# Area scaling of the percolation breakdown time

**Problem.** Two gate oxides of areas $A_1$ and $A_2$ have the same thickness and are stressed at the same gate voltage and temperature. Derive the shift between their Weibull plots and the ratio of their characteristic lifetimes. Apply the result to a model of a 50 nm SiO$_2$ gate oxide on a silicon carbide power transistor.

## Premises and conventions

1. **Cells.** The oxide is divided into cubic cells of edge $a$. Its thickness is $d=na$ and its area is $A=Na^2$, with $n$ and $N$ whole numbers. The oxide thus consists of $N$ vertical columns of $n$ cells each.
2. **Defect generation.** Under stress each cell becomes defective independently of all others and stays defective. The breakdown is intrinsic: all cells follow the same law. The probability that a cell is defective at time $t$ is
$$\lambda(t)=\left(\frac{t}{\tau}\right)^{\alpha},\qquad 0<t<\tau,\quad \alpha>0 .$$
The constants $\tau$ and $\alpha$ are the same for both areas.
3. **Breakdown.** The oxide breaks down when, for the first time, all $n$ cells of some column are defective. Conduction between neighbouring columns is excluded, so the percolation paths are the straight columns.

$F(t)$ denotes the probability that breakdown has occurred by time $t$. The Weibull plot shows
$$W(t)=\ln\bigl[-\ln\bigl(1-F(t)\bigr)\bigr]$$
against $\ln t$. The characteristic lifetime is the time at which $F=1-1/e$, which means $W=0$. Subscripts 1 and 2 refer to the areas $A_1$ and $A_2$.

## Solution

### Step 1: one column

A column is broken when its $n$ independent cells are all defective. Its breakdown probability is the product of the cell probabilities:
$$p(t)=\lambda(t)^n=\left(\frac{t}{\tau}\right)^{\beta},\qquad \beta=n\alpha .$$

### Step 2: the whole oxide

The oxide survives when every column survives. Different columns share no cells, so they are independent and their survival probabilities multiply:
$$1-F(t)=\bigl[1-p(t)\bigr]^N .$$

*Check by counting.* Take two columns of two cells. At least one column is fully defective in 2 of the arrangements with two defective cells, in all 4 arrangements with three, and in the single arrangement with four. Hence
$$F=2\lambda^2(1-\lambda)^2+4\lambda^3(1-\lambda)+\lambda^4=2\lambda^2-\lambda^4=1-(1-\lambda^2)^2,$$
as the formula requires for $n=N=2$.

### Step 3: the vertical shift

Taking the logarithm of the survival probability gives
$$-\ln(1-F)=N\bigl[-\ln(1-p)\bigr].$$
A second logarithm turns the factor $N$ into a summand:
$$W(t)=\ln N+\ln\bigl[-\ln\bigl(1-p(t)\bigr)\bigr].$$
The last term does not depend on the area. Since $N_2/N_1=A_2/A_1$, subtraction at equal time gives
$$\boxed{W_2(t)-W_1(t)=\ln\frac{A_2}{A_1}}$$
for every $t$ between 0 and $\tau$. A larger area moves the plot upwards. This step used the independence and equality of the columns, but not the power law for $\lambda$.

### Step 4: the slope of the plot

To convert the vertical shift into a ratio of times, the shape of the plot is needed. Write
$$-\ln(1-p)=p\,e^{\varepsilon},\qquad \varepsilon=\ln\frac{-\ln(1-p)}{p}.$$
The size of $\varepsilon$ follows from
$$-\ln(1-p)=\int_0^p\frac{ds}{1-s}.$$
For $0<s<p$ the integrand lies between $1$ and $1/(1-p)$. Therefore
$$p<-\ln(1-p)<\frac{p}{1-p}.$$
Dividing by $p$ and taking logarithms gives
$$0<\varepsilon<-\ln(1-p).$$
With $p=(t/\tau)^\beta$ the Weibull plot becomes
$$W(t)=\ln N+\beta\ln\frac{t}{\tau}+\varepsilon(t).$$
Where $p\to0$, the bounds force $\varepsilon\to0$, and the plot approaches a straight line of slope $\beta$.

### Step 5: the characteristic lifetimes

Let $t_1$ and $t_2$ be the characteristic lifetimes, and let $\varepsilon_i$ be the value of $\varepsilon$ at $t_i$. Setting $W=0$ for each area gives
$$0=\ln N_i+\beta\ln\frac{t_i}{\tau}+\varepsilon_i,\qquad i=1,2 .$$
Subtracting the equation for $i=1$ from that for $i=2$ eliminates $\tau$:
$$\ln\frac{t_2}{t_1}=-\frac{1}{\beta}\left[\ln\frac{N_2}{N_1}+\varepsilon_2-\varepsilon_1\right].$$
At the characteristic lifetime $-\ln(1-F)=1$, so Step 3 gives $-\ln(1-p)=1/N_i$. The bounds of Step 4 then read
$$0<\varepsilon_i<\frac{1}{N_i}.$$
Both corrections vanish when the numbers of columns grow without limit at a fixed area ratio. In this limit
$$\boxed{\frac{t_2}{t_1}=\left(\frac{A_1}{A_2}\right)^{1/\beta}},\qquad \beta=n\alpha .$$

For finite numbers of columns the error of this law is bounded. Two numbers lying between 0 and $1/N_1$ and between 0 and $1/N_2$ differ by less than the larger of these upper limits. Hence
$$\left|\ln\frac{t_2}{t_1}-\frac{1}{\beta}\ln\frac{A_1}{A_2}\right|<\frac{1}{\beta}\max\left(\frac1{N_1},\frac1{N_2}\right).$$

### Step 6: reading the result on the plot

On a line of slope $\beta$, a vertical shift $\ln(A_2/A_1)$ is equivalent to a horizontal shift $-\ln(A_2/A_1)/\beta$ along the $\ln t$ axis. For $A_2>A_1$ the plot moves up and, equivalently, to shorter times. A larger $\beta$ makes the horizontal shift smaller while the vertical shift stays the same.

## Numerical illustration

A small test capacitor and the gate of a silicon carbide power transistor carry the same model oxide. The given data are:

| Quantity | Value |
|---|---|
| oxide thickness $d$ | 50 nm |
| capacitor area $A_1$ | 10⁻⁴ cm² |
| transistor gate area $A_2$ | 0.1 cm² |
| characteristic lifetime $t_1$ of the capacitor under stress | 10⁶ s |

The cell edge is assumed to be $a=$ 5 nm, and the exponent of defect generation is assumed to be $\alpha=$ 0.8. The results below belong to this model.

**Weibull slope.** A column contains $n=d/a=$ 10 cells, so $\beta=n\alpha=$ 8.0.

**Vertical shift.** The area ratio $A_2/A_1$ is 1000. The transistor's Weibull plot lies higher by $\ln(A_2/A_1)=$ 6.91.

**Lifetime.** The scaling law gives $t_2/t_1=$ 0.422, and therefore

$t_2=$ 4.22 × 10⁵ s.

**Error of the limit.** The numbers of columns are $N_1=A_1/a^2=$ 4.00 × 10⁸ and $N_2=A_2/a^2=$ 4.00 × 10¹¹. By the bound of Step 5, the error in $\ln(t_2/t_1)$ is below $1/(\beta N_1)=$ 3.1 × 10⁻¹⁰.

**Check through the defect fraction.** With $\varepsilon_i$ set to zero, the condition $W=0$ becomes $N_i\lambda^n=1$, so $\lambda(t_i)=N_i^{-1/n}$. The fraction of defective cells at the characteristic lifetime is 0.138 for the capacitor and 0.0692 for the transistor. Since $t\propto\lambda^{1/\alpha}$, the ratio of these fractions raised to the power $1/\alpha$ gives $t_2/t_1=$ 0.422, in agreement with the scaling law. The larger gate breaks down earlier because, among its more numerous columns, a complete one appears at a lower defect fraction.

The plot below shows the Weibull plots of both areas for $\beta=$ 8.0, with $\varepsilon$ set to zero and the time referred to the capacitor's characteristic lifetime $t_1$. The transistor's line lies higher by 6.91 at every time. It therefore crosses $W=0$ earlier, at $\ln(t_2/t_1)=$ −0.863.

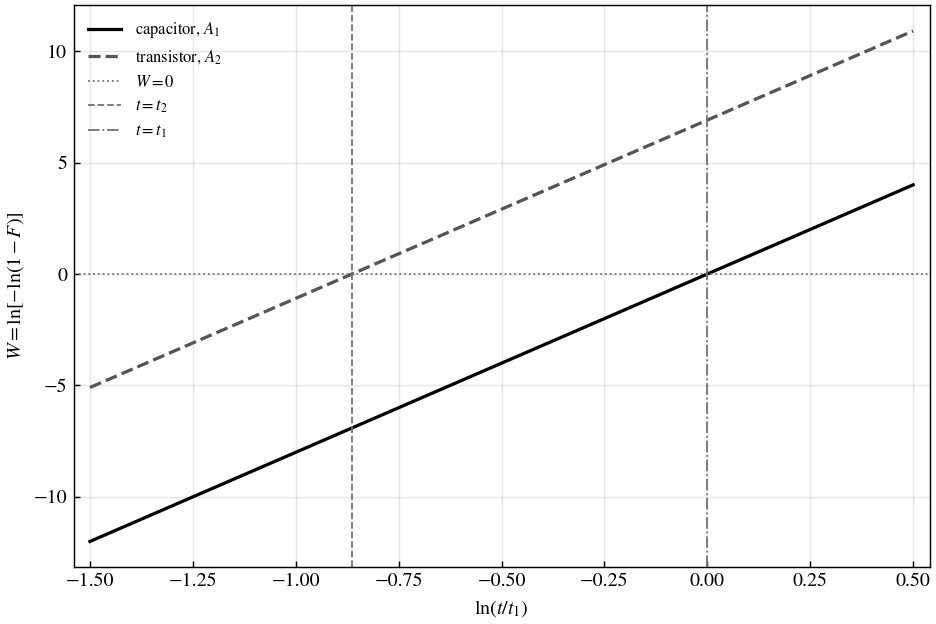

